# Choosing a spin speed for a ten-second coating step

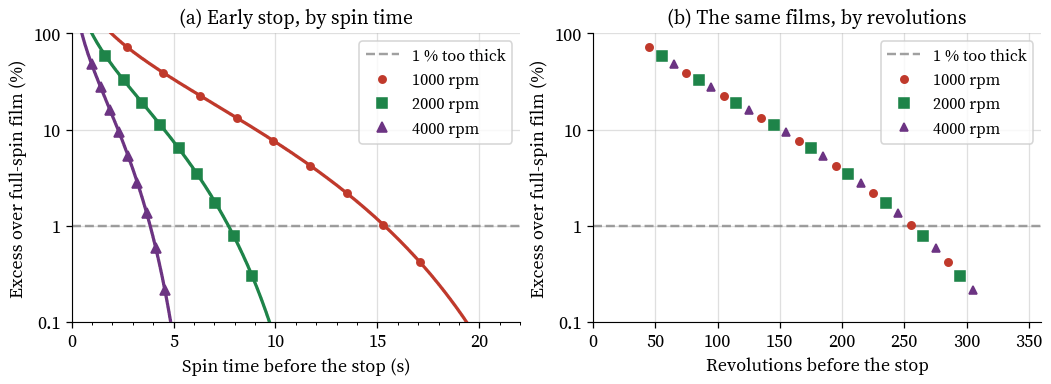

## Exercise

A coating line gives each wafer exactly 10 s of spinning. The wafer then stops, and the resist dries where it lies. You want the thickest film this step can deliver, and the speed can be set only in multiples of 100 rpm.

The figure comes from a model of a novolac-type resist with rough typical properties. A uniform wet film, initially 100 μm thick, flows outward and loses solvent at the same time. The wafer is at full speed from the start. "Excess" compares the dry film after an early stop with the dry film that the same speed would give if the spin continued until flow ceased. This full-spin thickness is 1.41 μm at 1000 rpm and varies with angular speed $\omega$ as $\omega^{-1/2}$.

1. Choose the speed if the excess may be at most 1 %. Justify any use of the figure at a speed that isn't drawn. How thick is the film?
2. A new specification allows only 0.1 %. Choose again. How much thickness does the tighter tolerance cost?
3. Compare the extra spinning needed to go from 10 % to 1 % with that needed to go from 1 % to 0.1 %. What does the difference say about how the flow ends?

## Solution

**1. The 1 % limit.** At 10 s in panel (a), the red curve is above the dashed line and the green curve is below it. The speed therefore lies between 1000 and 2000 rpm, where no curve is drawn.

Panel (b) supplies the missing step: the three speeds fall on one trend when time is counted in revolutions. The reason is that both processes keep pace with the rotation. Once the initial thickness is forgotten, the wet thickness at a given composition scales as $h\propto\omega^{-1/2}$. Then

- the fractional thinning rate by flow scales as $\omega^2h^2\propto\omega$;
- the fractional thinning rate by evaporation scales as $\omega^{1/2}/h\propto\omega$.

Each revolution thus does the same fractional work at any speed in this range.

The trend meets the dashed line at about 255 revolutions, practically at a red point. In 10 s this requires

$$\frac{255}{10\ \text{s}}\times 60\ \text{s/min}=1530\ \text{rpm}.$$

A setting of 1500 rpm gives 250 revolutions, just to the left of that red point, and narrowly fails. **Choose 1600 rpm.** Its 267 revolutions lie just beyond the first green square below the line.

The full-spin thickness is $1.41/\sqrt{1.6}=1.11$ μm. The remaining excess, somewhat under 1 %, brings the film to about 1.12 μm.

**2. The 0.1 % limit.** The points in panel (b) stop before this level, but the curves in panel (a) reach it at the lower edge. The red one arrives there at about 19.4 s, which is

$$19.4\ \text{s}\times\frac{1000}{60\ \text{s}}\approx 323\ \text{revolutions}.$$

Fitting these into 10 s takes about 1940 rpm, so **choose 2000 rpm**. The green curve confirms the choice directly: it leaves the panel shortly before 10 s.

The film is now $1.41/\sqrt{2}=1.00$ μm thick. A tolerance ten times tighter costs about 0.12 μm, or roughly 11 % of the thickness.

**3. The price of each factor of ten.** Find where the trend in panel (b) crosses 10 %. From there to the 1 % line takes roughly 105 revolutions. The next factor of ten takes only $323-255=68$.

An exponential approach to the final thickness would give a straight line on this logarithmic axis, with equal steps. The downward bend means that the excess disappears faster than exponentially. Two changes act in this direction: the film gets thinner, and its viscosity rises as solvent leaves. Both throttle the outflow, and the curve alone doesn't separate their shares.

For the recipe, this makes the last part of the spin especially effective. At 1600 rpm, extending the step from 10 s to a little over 12 s would also meet the 0.1 % limit, while keeping a film of about 1.11 μm. If the line can spare those two seconds, lengthen the spin instead of raising the speed.